Dear Ingrid,

The left and right edges of a resist line yield two roughnesses: that of the line's width and that of its centre. The edge standard deviations and one correlation coefficient fix both, and a weighted sum of their squares does not depend on the correlation. I derive this below, then apply it to a narrow line that wiggles after the rinse.

\section*{Premises and conventions}

Let the line run along $y$, with $x$ pointing across it to the right. At each $y$ in the inspected length there is one left edge at $X_L(y)$ and one right edge at $X_R(y)$. Both positions are measured along the same direction $+x$, a choice that fixes the sign of the correlation coefficient.

Angle brackets denote the average over the inspected length, with equal weight for every $y$. Three properties of this average are used: it is linear, the average of a constant is that constant, and the average of a square is not negative. All second moments are taken to be finite. No Gaussian distribution is assumed, and the two edges need not be equally rough.

The deviations of the edges from their mean positions are
\begin{equation}
l = X_L-\langle X_L\rangle , \qquad r = X_R-\langle X_R\rangle ,
\label{eq:dev}
\end{equation}
so that $\langle l\rangle=\langle r\rangle=0$. The edge standard deviations $s_L$ and $s_R$, both taken to be positive, and the correlation coefficient $c$ are defined by
\begin{equation}
s_L^2=\langle l^2\rangle , \qquad s_R^2=\langle r^2\rangle , \qquad
c=\frac{\langle l r\rangle}{s_L s_R} .
\label{eq:defs}
\end{equation}

The local width and the local centre are formed from the two edges at the same $y$:
\begin{equation}
W = X_R-X_L , \qquad M=\frac{X_L+X_R}{2} .
\label{eq:WM}
\end{equation}
Their standard deviations are $\sigma_{\rm width}$ and $\sigma_{\rm centre}$. The second is the placement roughness. Every roughness in this letter is one standard deviation.

\section*{The two variances}

Averaging Eq.~(\ref{eq:WM}) gives $\langle W\rangle=\langle X_R\rangle-\langle X_L\rangle$ and $\langle M\rangle=(\langle X_L\rangle+\langle X_R\rangle)/2$, because the average is linear. Subtracting these means leaves the deviations
\begin{equation}
w=W-\langle W\rangle=r-l , \qquad m=M-\langle M\rangle=\frac{l+r}{2} .
\label{eq:wm}
\end{equation}

Now square the first deviation and average term by term:
\begin{equation}
\sigma_{\rm width}^2=\langle (r-l)^2\rangle
=\langle r^2\rangle+\langle l^2\rangle-2\langle l r\rangle .
\end{equation}
Inserting the definitions of Eq.~(\ref{eq:defs}) gives
\begin{equation}
\sigma_{\rm width}^2=s_L^2+s_R^2-2c\,s_L s_R .
\label{eq:width}
\end{equation}

The second deviation is treated in the same way. The factor $1/2$ in the centre becomes $1/4$ on squaring:
\begin{equation}
\sigma_{\rm centre}^2=\frac{\langle (l+r)^2\rangle}{4}
=\frac{s_L^2+s_R^2+2c\,s_L s_R}{4} .
\label{eq:centre}
\end{equation}

Multiply Eq.~(\ref{eq:centre}) by 4 and add Eq.~(\ref{eq:width}). The two correlation terms cancel, and
\begin{equation}
\sigma_{\rm width}^2+4\sigma_{\rm centre}^2=2\left(s_L^2+s_R^2\right)
\label{eq:sum}
\end{equation}
for any $c$. Subtracting instead of adding isolates the correlation:
\begin{equation}
4\sigma_{\rm centre}^2-\sigma_{\rm width}^2=4c\,s_L s_R .
\label{eq:diff}
\end{equation}

Equation~(\ref{eq:sum}) says that, at fixed edge roughness, correlation moves variance between width and centre. Raising $c$ by a small amount $\delta$ lowers $\sigma_{\rm width}^2$ by $2\delta s_L s_R$ and raises $4\sigma_{\rm centre}^2$ by the same amount. Equation~(\ref{eq:diff}) says that $2\sigma_{\rm centre}$ exceeds $\sigma_{\rm width}$ precisely when $c$ is positive.

\section*{Limits set by the correlation}

The range of $c$ follows from the average of a square. For either choice of sign,
\begin{equation}
0\le\left\langle\left(\frac{r}{s_R}\mp\frac{l}{s_L}\right)^2\right\rangle
=2\mp 2c ,
\end{equation}
which gives $-1\le c\le 1$. Putting these two end values into Eq.~(\ref{eq:width}), which is linear in $c$, yields
\begin{equation}
|s_L-s_R|\le\sigma_{\rm width}\le s_L+s_R .
\label{eq:bounds}
\end{equation}
Equation~(\ref{eq:centre}) gives the same two bounds for $2\sigma_{\rm centre}$, reached at the opposite ends of the range of $c$. Thus perfect positive correlation removes the width roughness if the edges have equal standard deviations; otherwise $|s_L-s_R|$ remains.

For equal edges, $s_L=s_R=s$, the two variances reduce to
\begin{equation}
\sigma_{\rm width}^2=2s^2(1-c) , \qquad
\sigma_{\rm centre}^2=\frac{s^2(1+c)}{2} .
\label{eq:equal}
\end{equation}
They coincide when $4(1-c)=1+c$, that is, at $c=3/5$. Above this value the placement roughness is larger than the width roughness.

\section*{A check with two sinusoidal edges}

A pair of sinusoids shows what the sign of $c$ means. Let $q$ be a positive wavenumber and $\varphi$ a phase, and let the inspected length contain a whole number of periods. Take
\begin{equation}
l=\sqrt2\,s_L\cos(qy) , \qquad r=\sqrt2\,s_R\cos(qy-\varphi) .
\label{eq:sin}
\end{equation}
The average of a squared cosine over whole periods is $1/2$, so the prefactors give the standard deviations $s_L$ and $s_R$. For the correlation, use
\begin{equation}
2\cos(qy)\cos(qy-\varphi)=\cos\varphi+\cos(2qy-\varphi) .
\end{equation}
The last term averages to zero, and therefore $c=\cos\varphi$.

At $\varphi=0$ both edges move to the right together: the line wiggles, and $c=1$. At $\varphi=\pi$ they move in opposite directions: the line alternately bulges and narrows, and $c=-1$. For $s_L=s_R$ the first pattern has no width roughness and the second has no placement roughness, as Eq.~(\ref{eq:equal}) requires.

\section*{Recovering the edges from width and centre}

The widths and centres also have a covariance. From Eq.~(\ref{eq:wm}),
\begin{equation}
\langle w m\rangle=\frac{\langle (r-l)(r+l)\rangle}{2}
=\frac{s_R^2-s_L^2}{2} .
\label{eq:cross}
\end{equation}
Width and centre are therefore uncorrelated exactly when the two edges have equal standard deviations, whatever the value of $c$.

Solving Eq.~(\ref{eq:wm}) for the edges gives $r=m+w/2$ and $l=m-w/2$. Squaring and averaging these expressions gives
\begin{equation}
s_R^2=\sigma_{\rm centre}^2+\frac{\sigma_{\rm width}^2}{4}+\langle wm\rangle ,
\end{equation}
\begin{equation}
s_L^2=\sigma_{\rm centre}^2+\frac{\sigma_{\rm width}^2}{4}-\langle wm\rangle .
\end{equation}
The width and placement roughnesses by themselves thus determine the sum $s_L^2+s_R^2$. Separating the two edges requires the covariance as well. Once both edge variances are known, Eq.~(\ref{eq:diff}) supplies $c$.

\section*{What changes with the data convention}

Suppose your software counts each edge displacement as positive when it points out of the line. The left deviation then becomes $l'=-l$, while the right one is unchanged. The standard deviations stay the same, but the coefficient becomes $c'=-c$. In terms of $c'$, the correlation term in Eq.~(\ref{eq:width}) carries a plus sign and that in Eq.~(\ref{eq:centre}) a minus sign. Equation~(\ref{eq:sum}), which contains no coefficient, keeps its form.

If all four roughnesses are quoted as three standard deviations, each term of Eq.~(\ref{eq:sum}) is multiplied by 9 and the equality survives. For $N$ sampled positions, with $N>1$, the average is a sum divided by $N$. Replacing that divisor by $N-1$ in every variance and covariance multiplies them all by $N/(N-1)$, which again leaves the equality intact.

The sum rule therefore tests the bookkeeping: the four variances must come from the same positions, with the same means removed and the same divisor. It cannot test a physical model of the roughness, because it holds for every pair of edge profiles that meets the premises.

\section*{The same rule at each wavenumber}

A wiggle may be concentrated at particular wavenumbers, so it is useful to resolve the variances. For an inspected length $\Lambda$ and $k=2\pi n/\Lambda$ with integer $n$, define
\begin{equation}
\hat l_k=\frac{1}{\Lambda}\int_0^\Lambda l(y)\,e^{-iky}\,dy ,
\end{equation}
and define $\hat r_k$, $\hat w_k$ and $\hat m_k$ likewise. The integral is linear, hence $\hat w_k=\hat r_k-\hat l_k$ and $\hat m_k=(\hat l_k+\hat r_k)/2$. Expanding the squared moduli gives cross terms of opposite sign, which cancel in
\begin{equation}
|\hat w_k|^2+4|\hat m_k|^2=2\left(|\hat l_k|^2+|\hat r_k|^2\right) .
\label{eq:spec}
\end{equation}
By Parseval's theorem, which applies to these square-integrable profiles, the sum of $|\hat l_k|^2$ over all $n$ is $s_L^2$, and the other three sums are the corresponding variances. Summing Eq.~(\ref{eq:spec}) over $n$ therefore returns Eq.~(\ref{eq:sum}).

\section*{A line bent during the rinse}

Now model the wiggle. Before the bend, let the edge deviations be $u_L(y)$ and $u_R(y)$, with zero means and standard deviations $a_L$ and $a_R$. Let the rinse displace both edges at each $y$ by the same distance $d(y)$ along $x$, with zero mean and standard deviation $b$. Then
\begin{equation}
l=u_L+d , \qquad r=u_R+d .
\label{eq:bend}
\end{equation}
The width deviation is $r-l=u_R-u_L$. The displacement has cancelled at every $y$, so this bend leaves the width roughness unchanged, whatever its amplitude or its correlation with the original edges.

To extract $b$ from edge data, assume further that $u_L$, $u_R$ and $d$ are mutually uncorrelated. The cross averages then vanish, leaving
\begin{equation}
s_L^2=a_L^2+b^2 , \qquad s_R^2=a_R^2+b^2 , \qquad \langle lr\rangle=b^2 .
\label{eq:parts}
\end{equation}
Comparing the last relation with Eq.~(\ref{eq:defs}) gives
\begin{equation}
b=\sqrt{c\,s_L s_R} .
\label{eq:b}
\end{equation}
This requires $c\ge0$. The original variances $a_L^2=s_L^2-b^2$ and $a_R^2=s_R^2-b^2$ must not be negative either, so $c$ may exceed neither $s_L/s_R$ nor $s_R/s_L$. Data that violate these conditions contradict the assumed model.

Dividing Eq.~(\ref{eq:diff}) by 4 and using Eq.~(\ref{eq:b}) separates the placement variance into two parts:
\begin{equation}
\sigma_{\rm centre}^2=\frac{\sigma_{\rm width}^2}{4}+b^2 .
\label{eq:split}
\end{equation}
The first part was present before the bend, since the width deviation is unchanged and uncorrelated original edges satisfy Eq.~(\ref{eq:diff}) with $c=0$. The second part is the wiggle.

\section*{Numerical illustration}

Consider a model narrow resist line inspected after the rinse, with made-up readings $s_L=1.5$~nm, $s_R=1.3$~nm and $c=0.7$. Equation~(\ref{eq:width}) gives $\sigma_{\rm width}^2=1.21$~nm$^2$, and Eq.~(\ref{eq:centre}) gives $4\sigma_{\rm centre}^2=6.67$~nm$^2$. Hence
\begin{equation}
\sigma_{\rm width}=1.10\ \mathrm{nm} , \qquad
\sigma_{\rm centre}=1.29\ \mathrm{nm} .
\end{equation}
The two contributions add up to 7.88~nm$^2$, and the edge readings give $2(s_L^2+s_R^2)=7.88$~nm$^2$, in agreement with Eq.~(\ref{eq:sum}). Setting $c=0$ for the same edges would have given a width roughness of 1.98~nm.

The plot below shows both roughnesses against the correlation coefficient, with the edge standard deviations held at $s_L=1.5$~nm and $s_R=1.3$~nm. As $c$ rises, the width roughness falls and the placement roughness grows, and the curves cross at $c=0.606$. The reading $c=0.7$, marked by the vertical line, lies beyond the crossing, where placement roughness is the larger of the two.

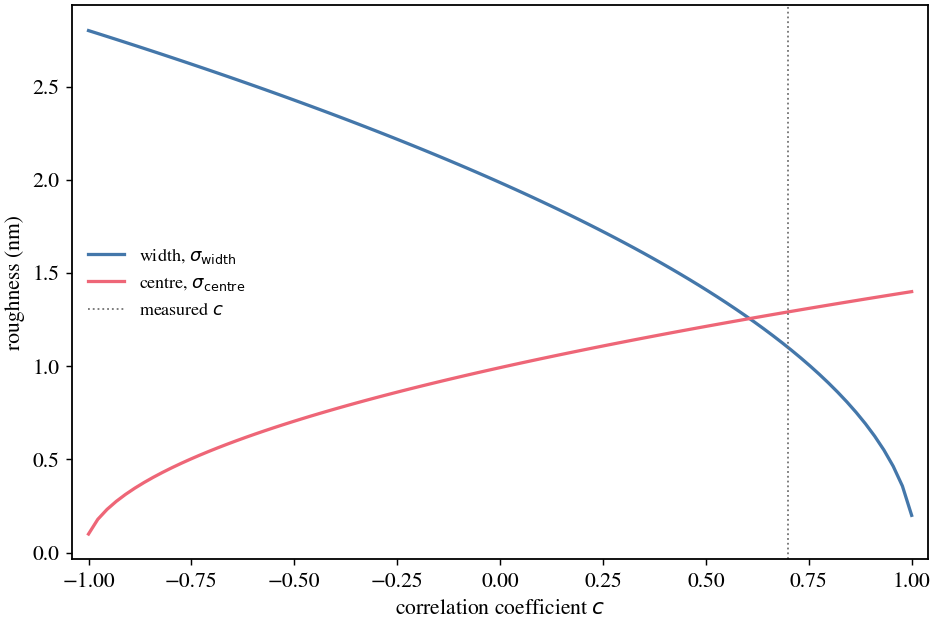

Under the assumed bend model with uncorrelated original edges, Eq.~(\ref{eq:b}) gives a wiggle of standard deviation $b=1.17$~nm. The original edge roughnesses are $a_L=0.941$~nm and $a_R=0.570$~nm, both real as the model requires. By Eq.~(\ref{eq:split}), the bend has raised the placement roughness from 0.550~nm to 1.29~nm, while the width roughness has stayed at 1.10~nm. A width measurement alone would therefore miss this wiggle; the centre positions reveal it.

Yours,

Henrik